# How do the symmetric and antisymmetric parts of the shielding tensor relax a carbonyl $^{13}$C?

**Question.** I want $T_1$ and $T_2$ for the carbonyl $^{13}$C of acetone at 21 T, with shielding anisotropy as the only relaxation mechanism. The shielding tensor has nine components, so it can have an antisymmetric part as well as a symmetric one. How does each part enter the two rates, what ratio $T_1/T_2$ follows for fast tumbling, and does the antisymmetric part contribute in acetone at all?

---

**Answer.** With $\omega_0=\gamma B_0$, let $\tau_2$ and $\tau_1$ be the correlation times of rank-2 and rank-1 quantities, and let $j(\omega)=\tau_2/(1+\omega^2\tau_2^2)$. The seven problems below derive

$$\frac1{T_1}=\frac{2}{15}\,\omega_0^2\,\Delta\sigma^2\Big(1+\frac{\eta^2}{3}\Big)j(\omega_0)+\frac16\,\omega_0^2K\,\frac{\tau_1}{1+\omega_0^2\tau_1^2},$$

$$\frac1{T_2}=\frac{1}{45}\,\omega_0^2\,\Delta\sigma^2\Big(1+\frac{\eta^2}{3}\Big)\big[4j(0)+3j(\omega_0)\big]+\frac1{12}\,\omega_0^2K\,\frac{\tau_1}{1+\omega_0^2\tau_1^2},$$

where $K=\sum_{i<j}(\sigma_{ij}-\sigma_{ji})^2$ counts each pair of axes once. In acetone, modelled as a rigid body with two mirror planes, $K=0$.

## Problem 1: the fluctuating field

*A nucleus in a field $B_0$ along the laboratory $z$ axis has the Hamiltonian $H=-\gamma\hbar\,\mathbf I\cdot(1-\boldsymbol\sigma)\cdot\mathbf B_0$. Which tensor components act on the spin as the molecule tumbles?*

**Solution.** Writing out the product gives

$$H=-\hbar\omega_0I_z+\hbar\omega_0\sum_i\sigma_{iz}(t)\,I_i .$$

The isotropic value $\sigma_{\rm iso}=\tfrac13\mathrm{Tr}\,\boldsymbol\sigma$ does not change under rotation and shifts the precession frequency. What fluctuates is

$$H_1=\hbar\omega_0\,\mathbf f(t)\cdot\mathbf I,\qquad f_i=\sigma_{iz}-\sigma_{\rm iso}\delta_{iz}.$$

The component $f_z$ modulates the precession frequency, and $f_x,f_y$ tilt the effective field. The rates will be of second order in $\boldsymbol\sigma$, so the precession frequency inside them is taken at zeroth order, as $\omega_0$.

## Problem 2: two invariants of the tensor

*Split $\boldsymbol\sigma$ into $\sigma_{\rm iso}\mathbf 1+\mathbf S+\mathbf A$, with $\mathbf S$ symmetric and traceless and $\mathbf A$ antisymmetric. Express the size of each part by the shielding parameters.*

**Solution.** Let $X,Y,Z$ be the principal axes of $\mathbf S$, and let $\sigma_{XX},\sigma_{YY},\sigma_{ZZ}$ be the diagonal elements of $\boldsymbol\sigma$ in them. The conventions are

$$\Delta\sigma=\sigma_{ZZ}-\tfrac12(\sigma_{XX}+\sigma_{YY}),\qquad \eta=\frac{\sigma_{YY}-\sigma_{XX}}{\sigma_{ZZ}-\sigma_{\rm iso}} .$$

With $\delta=\sigma_{ZZ}-\sigma_{\rm iso}=\tfrac23\Delta\sigma$, the principal values of $\mathbf S$ are $\delta$ and $-\tfrac12\delta(1\pm\eta)$. Hence

$$Q\equiv\sum_{ij}S_{ij}^2=\delta^2\Big[1+\frac{1+\eta^2}{2}\Big]=\frac23\,\Delta\sigma^2\Big(1+\frac{\eta^2}{3}\Big).$$

The antisymmetric part has three independent components, which form a vector through $A_{ij}=\sum_k\epsilon_{ijk}a_k$. Since $A_{ij}=\tfrac12(\sigma_{ij}-\sigma_{ji})$,

$$a^2=\sum_{i<j}A_{ij}^2=\frac K4 .$$

Both $Q$ and $a^2$ are unchanged by rotation.

## Problem 3: averages and decay in an isotropic liquid

*Let the molecule undergo isotropic rotational diffusion with coefficient $D$. Find the correlation functions of $f_x,f_y,f_z$.*

**Solution.** *Equal times.* All orientations are equally likely, so every average must be an isotropic tensor. For the symmetric part, symmetry and zero trace leave

$$\langle S_{ij}S_{kl}\rangle=c\Big[\tfrac12(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})-\tfrac13\delta_{ij}\delta_{kl}\Big].$$

Setting $k=i$, $l=j$ and summing gives $5c=Q$. Therefore

$$\langle S_{xz}^2\rangle=\langle S_{yz}^2\rangle=\frac Q{10},\qquad \langle S_{zz}^2\rangle=\frac{2Q}{15}.$$

For the vector, $\langle a_ia_j\rangle=\tfrac13a^2\delta_{ij}$. Because $A_{xz}=-a_y$, $A_{yz}=a_x$ and $A_{zz}=0$, the antisymmetric part adds $a^2/3$ to each of $\langle f_x^2\rangle$ and $\langle f_y^2\rangle$, and nothing to $\langle f_z^2\rangle$.

The mixed average $\langle S_{ij}a_k\rangle$ would have to be proportional to $\epsilon_{ijk}$. That tensor changes sign when $i$ and $j$ are exchanged, while $S_{ij}$ does not, so the mixed average is zero. The averages of products of different components of $\mathbf f$ vanish by the same formulas.

*Decay.* In a time $dt$ the molecule turns by a small random rotation vector $\boldsymbol\theta$ with $\langle\theta_i\theta_j\rangle=2D\,dt\,\delta_{ij}$. Let $G_k$ be the generator of rotations about axis $k$. The mean change of any tensor quantity is then $D\,dt\sum_kG_k^2$ acting on it. This sum equals $-l(l+1)$ on a quantity of rank $l$: $-2$ on $\mathbf a$ and $-6$ on $\mathbf S$. The correlations thus decay as $e^{-t/\tau_l}$ with

$$\tau_l=\frac1{l(l+1)D},\qquad \tau_1=3\tau_2 .$$

Collecting the pieces,

$$G_\perp(t)=\langle f_x(0)f_x(t)\rangle=\langle f_y(0)f_y(t)\rangle=\frac Q{10}e^{-t/\tau_2}+\frac{a^2}3e^{-t/\tau_1},$$

$$G_z(t)=\langle f_z(0)f_z(t)\rangle=\frac{2Q}{15}e^{-t/\tau_2}.$$

## Problem 4: from correlation functions to rates

*Derive $1/T_1$ and $1/T_2$ in terms of $G_\perp$ and $G_z$, for fluctuations that are weak and fast: $\omega_0|\mathbf f|\tau_l\ll1$.*

**Solution.** In the frame that precesses with the spin, the mean spin vector $\mathbf m$ obeys $\dot{\mathbf m}=\omega_0\,\tilde{\mathbf f}(t)\times\mathbf m$. Here $\tilde{\mathbf f}$ is $\mathbf f$ rotated about $z$ by the angle $\omega_0t$. Integrate once, insert the result on the right and average. The first-order term vanishes because $\langle\mathbf f\rangle=0$. Under the stated premise $\mathbf m$ barely changes during a correlation time, which leaves

$$\dot{\mathbf m}=\omega_0^2\int_0^\infty ds\,\big\langle\tilde{\mathbf f}(t)\times\big(\tilde{\mathbf f}(t-s)\times\mathbf m\big)\big\rangle .$$

Use $\mathbf u\times(\mathbf v\times\mathbf m)=\mathbf v(\mathbf u\cdot\mathbf m)-\mathbf m(\mathbf u\cdot\mathbf v)$.

- For $\mathbf m$ along $z$, the $z$ component of the double product is $-(u_xv_x+u_yv_y)m$.
- For $\mathbf m$ along $x$, the $x$ component is $-(u_yv_y+u_zv_z)m$.

The rotation about $z$ multiplies each transverse correlation by $\cos\omega_0s$ and leaves the longitudinal one alone. So

$$\frac1{T_1}=2\omega_0^2\int_0^\infty G_\perp(s)\cos\omega_0s\,ds,$$

$$\frac1{T_2}=\omega_0^2\int_0^\infty\big[G_z(s)+G_\perp(s)\cos\omega_0s\big]ds .$$

The rotation also produces a term in $\sin\omega_0s$ that couples $m_x$ to $m_y$ antisymmetrically. It shifts the precession frequency and causes no decay. With a bath at temperature $T$ and $\hbar\omega_0\ll k_BT$, the same rates govern the deviation of the magnetization from its equilibrium value.

## Problem 5: the closed formulas and the ratio $T_1/T_2$

*Insert the correlation functions. Then find $T_1/T_2$ in extreme narrowing, $\omega_0\tau_l\ll1$, with and without the antisymmetric part.*

**Solution.** The integral needed is

$$\int_0^\infty e^{-s/\tau}\cos\omega s\,ds=\frac{\tau}{1+\omega^2\tau^2}.$$

For the symmetric part, $1/T_1$ has the coefficient

$$2\cdot\frac Q{10}=\frac Q5=\frac2{15}\Delta\sigma^2\Big(1+\frac{\eta^2}3\Big).$$

In $1/T_2$, the coefficient of $j(0)$ is $2Q/15=\tfrac4{45}\Delta\sigma^2(1+\eta^2/3)$. The coefficient of $j(\omega_0)$ is $Q/10=\tfrac3{45}\Delta\sigma^2(1+\eta^2/3)$.

For the antisymmetric part, $1/T_1$ has the coefficient $2a^2/3=K/6$. In $1/T_2$ it is $a^2/3=K/12$, which is half as much at any $\omega_0\tau_1$, because this part has no $f_z$. These are the formulas stated at the top.

In extreme narrowing $j(0)=j(\omega_0)=\tau_2$. The symmetric part alone gives rates in the proportion $(4+3)/45$ to $6/45$, hence

$$\frac{T_1}{T_2}=\frac76\qquad(K=0).$$

With both parts present, let $r$ be the antisymmetric contribution to $1/T_1$ divided by the symmetric one. Using $\tau_1=3\tau_2$,

$$\frac{T_1}{T_2}=\frac{\tfrac76+\tfrac r2}{1+r},\qquad r=\frac{15}{4}\,\frac{K}{\Delta\sigma^2(1+\eta^2/3)} .$$

The ratio falls from $7/6$ towards $1/2$ as $r$ grows and passes through 1 at $r=1/3$. So $T_2$ exceeds $T_1$ when $K>\tfrac4{45}\Delta\sigma^2(1+\eta^2/3)$.

Adding the antisymmetric contribution to the symmetric one changes $T_1/T_2$ as plotted here against $r$, for extreme narrowing with $\tau_1=3\tau_2$. The curve starts close to $7/6$ where the symmetric part dominates, crosses 1 at $r=1/3$ and levels off towards $1/2$ where the antisymmetric part dominates.

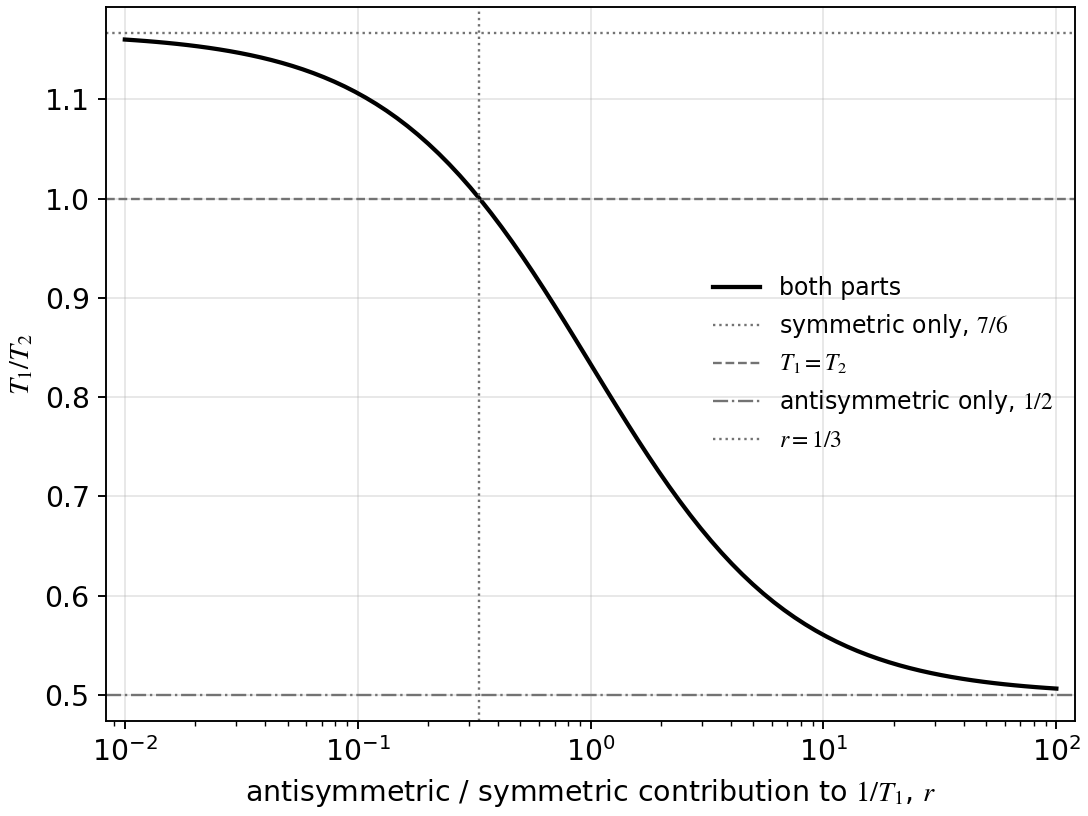

## Problem 6: what the mirror planes of acetone allow

*Model acetone as a rigid body with two mirror planes that contain the C=O bond: the plane of the carbonyl group and the plane perpendicular to it. Which components of $\boldsymbol\sigma$ at the carbonyl carbon survive?*

**Solution.** Put $Y$ along the bond, $X$ in the carbonyl plane and $Z$ normal to that plane. A reflection $M$ that maps the molecule onto itself and leaves the carbon in place requires $\boldsymbol\sigma=M\boldsymbol\sigma M^{\mathsf T}$.

- Reflection in the $XY$ plane is $M=\mathrm{diag}(1,1,-1)$. It reverses the sign of $\sigma_{XZ},\sigma_{ZX},\sigma_{YZ},\sigma_{ZY}$, so these four vanish.
- Reflection in the $YZ$ plane is $M=\mathrm{diag}(-1,1,1)$. It reverses the sign of $\sigma_{XY}$ and $\sigma_{YX}$, so these vanish too.

The tensor is diagonal in $X,Y,Z$, and therefore $K=0$. If two different substituents remove the second mirror plane, $\sigma_{XY}$ and $\sigma_{YX}$ are allowed and need not be equal.

## Problem 7: the carbonyl $^{13}$C at 21 T

*Assume a gyromagnetic ratio of 6.7 × 10⁷ rad s⁻¹ T⁻¹, a rank-2 correlation time $\tau_2$ of 10⁻¹² s, and shielding components $\sigma_{XX}$, $\sigma_{YY}$, $\sigma_{ZZ}$ of −90, −70 and 110 ppm. (a) Find $T_1$ and $T_2$ for the acetone model. (b) Repeat this for a carbonyl carbon without the second mirror plane, with an assumed difference $\sigma_{XY}-\sigma_{YX}$ of 60 ppm, $\sigma_{YX}=-\sigma_{XY}$, and all else equal.*

**Solution.** The parameters are those of a model, and so are the resulting times. They give

- $\omega_0$ = 1.41 × 10⁹ rad s⁻¹
- $\Delta\sigma$ = 190 ppm and $\eta$ = 0.158
- $\tau_1=3\tau_2$ = 3.00 × 10⁻¹² s
- $\omega_0\tau_2$ = 0.00141 and $\omega_0\tau_1$ = 0.00422, which is extreme narrowing
- $\omega_0\Delta\sigma\,\tau_1$ = 8.02 × 10⁻⁷, so the premise of Problem 4 is met.

**(a)** With $K=0$, the symmetric terms give $1/T_1$ = 0.00961 s⁻¹ and $1/T_2$ = 0.0112 s⁻¹.

**(b)** The choice $\sigma_{YX}=-\sigma_{XY}$ leaves $\mathbf S$ unchanged. The antisymmetric part adds 0.00356 s⁻¹ to $1/T_1$ and 0.00178 s⁻¹ to $1/T_2$, so $r$ = 0.371.

| Model | $T_1$ / s | $T_2$ / s | $T_1/T_2$ |
|---|---|---|---|
| (a) acetone, two mirror planes | 104 | 89.2 | 1.17 |
| (b) one mirror plane | 75.9 | 77.0 | 0.986 |

In (b) $r$ exceeds $1/3$, and $T_2$ is longer than $T_1$, as Problem 5 requires. In the acetone model the mirror planes remove the antisymmetric term, and $T_1/T_2$ takes the value $7/6$ to the figures shown.